# Symmetry selection rule for splitting ring and disk modes

**Rule.** An isotropic ring or disk has pairs of modes of order $n\ge 1$, a cosine and a sine mode, with equal frequency. A small perturbation that is unchanged by rotation through $2\pi/N$ about the axis can split such a pair in first order only if

$$2n = pN,\qquad p \text{ a positive integer}.$$

For even $N$ the orders that may split are the multiples of $N/2$. For odd $N$ they are the multiples of $N$. If the condition fails, the pair stays degenerate in every order of the perturbation, as the second derivation shows.

**Twelve release holes.** Take a polysilicon disk, modelled as isotropic, with twelve equal holes evenly spaced on a circle about its axis. Here $N=12$, so the holes may split $n=6, 12, 18,\dots$ and leave $n=2$ and $n=3$ degenerate.

**Fourfold material.** A (100) silicon disk, modelled with cubic elasticity, has $N=4$ about its axis. The pair $n=2$ may split, because $2n=4$. The pair $n=3$ stays degenerate, because 6 is not a multiple of 4. Twelve equal holes in this disk leave the common symmetry at $N=4$, and the same two verdicts hold.

## Conventions

The disk does not rotate, and its vibration is linear and undamped. With $\lambda=\omega^2=(2\pi f)^2$, the modes obey $Ku=\lambda Mu$, where $K$ and $M$ are the real symmetric stiffness and mass operators and $M$ is positive. In cylindrical components $(u_r,u_\theta,u_z)$ the unperturbed pair is

$$u_c=(U\cos n\theta,\;V\sin n\theta,\;W\cos n\theta),$$
$$u_s=(U\sin n\theta,\;-V\cos n\theta,\;W\sin n\theta),$$

with $U,V,W$ real functions of $r$ and $z$. Both fields are normalised to $\langle u,Mu\rangle=1$. Their common eigenvalue is $\lambda_0$, and no other mode shares it. The combination

$$u_\psi=\cos(n\psi)\,u_c+\sin(n\psi)\,u_s$$

has the components $U\cos n(\theta-\psi)$, $V\sin n(\theta-\psi)$ and $W\cos n(\theta-\psi)$. It is therefore $u_c$ turned through the angle $\psi$.

## First derivation: adding the sectors

**Step 1: the two shifts.** Let the operators change to $K+\delta K$ and $M+\delta M$. Write the perturbed mode as $u=c_cu_c+c_su_s+v$, with $v$ of first order, and the eigenvalue as $\lambda_0+\delta\lambda$. The first-order terms are

$$(K-\lambda_0M)v+(\delta K-\lambda_0\delta M)(c_cu_c+c_su_s)=\delta\lambda\,M(c_cu_c+c_su_s).$$

Take the inner product with $u_c$ and then with $u_s$. The term in $v$ drops out, since $K-\lambda_0M$ is symmetric and annihilates both fields. What remains is a $2\times2$ eigenvalue problem for the real symmetric matrix

$$D_{ab}=\langle u_a,(\delta K-\lambda_0\delta M)u_b\rangle,\qquad a,b\in\{c,s\}.$$

Its quadratic form on $u_\psi$ is

$$S(\psi)=D_{cc}\cos^2n\psi+2D_{cs}\sin n\psi\cos n\psi+D_{ss}\sin^2n\psi=A+B\cos2n\psi+C\sin2n\psi,$$

with $A=(D_{cc}+D_{ss})/2$, $B=(D_{cc}-D_{ss})/2$ and $C=D_{cs}$. The eigenvalues are

$$\delta\lambda_\pm=A\pm\sqrt{B^2+C^2}.$$

The pair splits in first order exactly when the part of $S$ that varies with $\psi$ is nonzero.

For small holes, the premise is that the shifts to first order in hole area are again the eigenvalues of such a quadratic form. This form is a sum of one contribution per hole, each proportional to the area of its hole, and includes the relaxation of strain around the hole.

**Step 2: one sector.** Cut the disk into $N$ equal sectors, numbered $j=0,\dots,N-1$. The form $S$ is the sum of their contributions. Let sector 0 contribute

$$g(\psi)=a+b\cos2n\psi+c\sin2n\psi.$$

Sector $j$ is sector 0 turned through $\theta_j=2\pi j/N$. Turning the sector and the mode together leaves the contribution unchanged, so sector $j$ contributes $g(\psi-\theta_j)$.

**Step 3: the sum.** The varying part of $S$ is the real part of

$$(b-ic)\,e^{2in\psi}\sum_{j=0}^{N-1}q^j,\qquad q=e^{-4\pi in/N}.$$

If $2n$ is a multiple of $N$, then $q=1$ and the sum is $N$. Otherwise $q\ne1$ while $q^N=1$, and the geometric series gives

$$\sum_{j=0}^{N-1}q^j=\frac{1-q^N}{1-q}=0.$$

Then $S(\psi)=Na$ for every $\psi$, and both modes shift equally. This proves the rule.

**Step 4: splitting does occur when allowed.** Place $N$ equal small masses $\mu$ at equal angles, at a point $(r,z)$ of the cross-section where $U^2+W^2\ne V^2$. Here $\delta K=0$, and one mass contributes

$$g(\psi)=-\lambda_0\mu\left[(U^2+W^2)\cos^2n\psi+V^2\sin^2n\psi\right].$$

Hence $b=-\lambda_0\mu(U^2+W^2-V^2)/2\ne0$ and $c=0$. For $2n=pN$ the eigenvalues differ by $2N|b|\ne0$.

## Second derivation: rotation and complex conjugation

This route uses neither matrix elements of the perturbation nor a sum over sectors.

**Step 1: rotation classes.** Let $T$ turn a displacement field through $2\pi/N$. Let $K_t$ and $M_t$ be the operators of the complete disk at perturbation strength $t$, with $t=0$ for the isotropic disk. Both commute with $T$ for every $t$. Follow the two modes from $t=0$ over a range of $t$ in which their eigenvalues stay separate from all others, and let $E_t$ be the two-dimensional complex space they span. The premise is that $E_t$ varies continuously with $t$.

Since $T$ commutes with the operators, it maps $E_t$ into itself. Since $T^N=1$, its eigenvalues on $E_t$ are $N$th roots of unity. These are discrete, so a continuous change leaves them constant, and they may be read off at $t=0$. There the fields $u_c\pm iu_s$ have components proportional to $e^{\pm in\theta}$. Turning a field replaces $\theta$ by $\theta-2\pi/N$, so the eigenvalues of $T$ are

$$\tau=e^{-2\pi in/N}\quad\text{and}\quad\tau^*=e^{+2\pi in/N}.$$

They coincide exactly when $e^{4\pi in/N}=1$, that is, when $2n$ is a multiple of $N$.

**Step 2: the case $\tau\ne\tau^*$.** Now $E_t$ contains one field $v$, up to a factor, with $Tv=\tau v$. The operator $M_t^{-1}K_t$ maps $E_t$ into itself and commutes with $T$. It therefore sends $v$ to a field of $E_t$ with the same $\tau$, which must be a multiple of $v$:

$$K_tv=\lambda M_tv.$$

The operators are real and $\lambda$ is real. Complex conjugation gives

$$K_tv^*=\lambda M_tv^*,\qquad Tv^*=\tau^*v^*.$$

The space $E_t$ is closed under conjugation, so it contains $v^*$. Because $\tau^*\ne\tau$, the fields $v$ and $v^*$ are linearly independent and span $E_t$. Both modes have the eigenvalue $\lambda$.

**Step 3: conclusion.** If $2n$ is not a multiple of $N$, the difference of the two eigenvalues is zero throughout the range of $t$. Its first-order term vanishes, and so does every higher one. If $2n$ is a multiple of $N$, then $\tau=\tau^*=\pm1$, the argument of Step 2 does not apply, and splitting is not forbidden. This proves the rule a second time.

## Worked case: equal and unequal holes

Let the holes be circular, with centres at $\theta_j=2\pi j/12$ and areas $w_j$ relative to the nominal area. Reflection in the radius through hole 0 turns $u_\psi$ into $u_{-\psi}$, so $c=0$. Define $\kappa_n=b/\lambda_0$ for one nominal hole. The varying part of $S/\lambda_0$ is

$$\kappa_n\sum_jw_j\cos2n(\psi-\theta_j).$$

Its amplitude is half the relative difference of the eigenvalues. Since $\delta f/f=\delta\lambda/(2\lambda_0)$ in first order, the frequency splitting is

$$\Delta f=f_n\,|\kappa_n|\left|\sum_{j=0}^{11}w_j\,e^{2in\theta_j}\right|.$$

The model disk has assumed frequencies $f_3=$ 4 MHz and $f_6=$ 8 MHz, and assumed hole coefficients $\kappa_3=$ 10⁻⁴ and $\kappa_6=$ 10⁻⁴. The assumed relative area error is $\eta=$ 5 %.

| Holes | Symmetry $N$ | Order $n$ | Modulus of the sum | $\Delta f$ in Hz |
|---|---|---|---|---|
| all equal | 12 | 3 | 0 | 0 |
| all equal | 12 | 6 | 12 | 9600 |
| one hole larger by $\eta$ | 1 | 3 | $\eta$ | 20 |
| alternately larger and smaller by $\eta$ | 6 | 3 | $12\eta$ | 240 |

For $n=6$ and equal holes, the modes are fixed in angle: one has extrema of $u_r$ at all holes, the other has zeros of $u_r$ there. For $n=3$, alternating areas reduce the symmetry to $N=6$, and $2n=6$ then meets the condition. The twelve errors add in phase and split the pair twelve times as much as a single error of the same size.

The curve for $n=3$ stays at zero for every mode angle $\psi$, while the curve for $n=6$ oscillates with amplitude 12 and has a maximum at each hole. Plotted is the sum $\sum_jw_j\cos2n(\psi-\theta_j)$ for twelve equal holes, all with $w_j=1$, against $\psi$ in units of the hole spacing $2\pi/12$, so that whole numbers mark the hole centres.

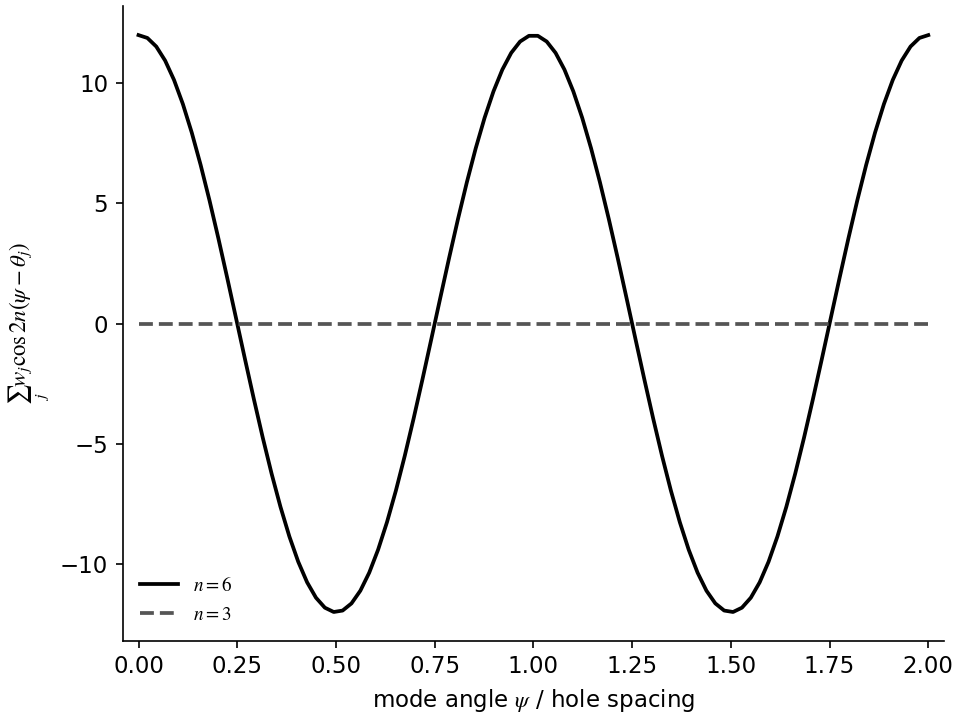

## What each route assumes

**Both routes** assume a linear, undamped, non-rotating disk with real symmetric operators, an isolated pair in the isotropic disk, and a perturbation with $N$-fold symmetry about the axis.

**The first route** also assumes that the perturbation is small enough to keep first-order terms alone, and that its effect is a sum over sectors. For holes, it assumes additive contributions proportional to area. In return it gives the size of the splitting and the angles of the modes, and its sum over holes also covers unequal areas.

**The second route** assumes that the complete operators keep the symmetry at every strength, and that the pair can be followed continuously without meeting another mode. It does not assume a small perturbation or independent holes. It therefore covers holes of finite size under these conditions, but gives no value for a splitting that is allowed.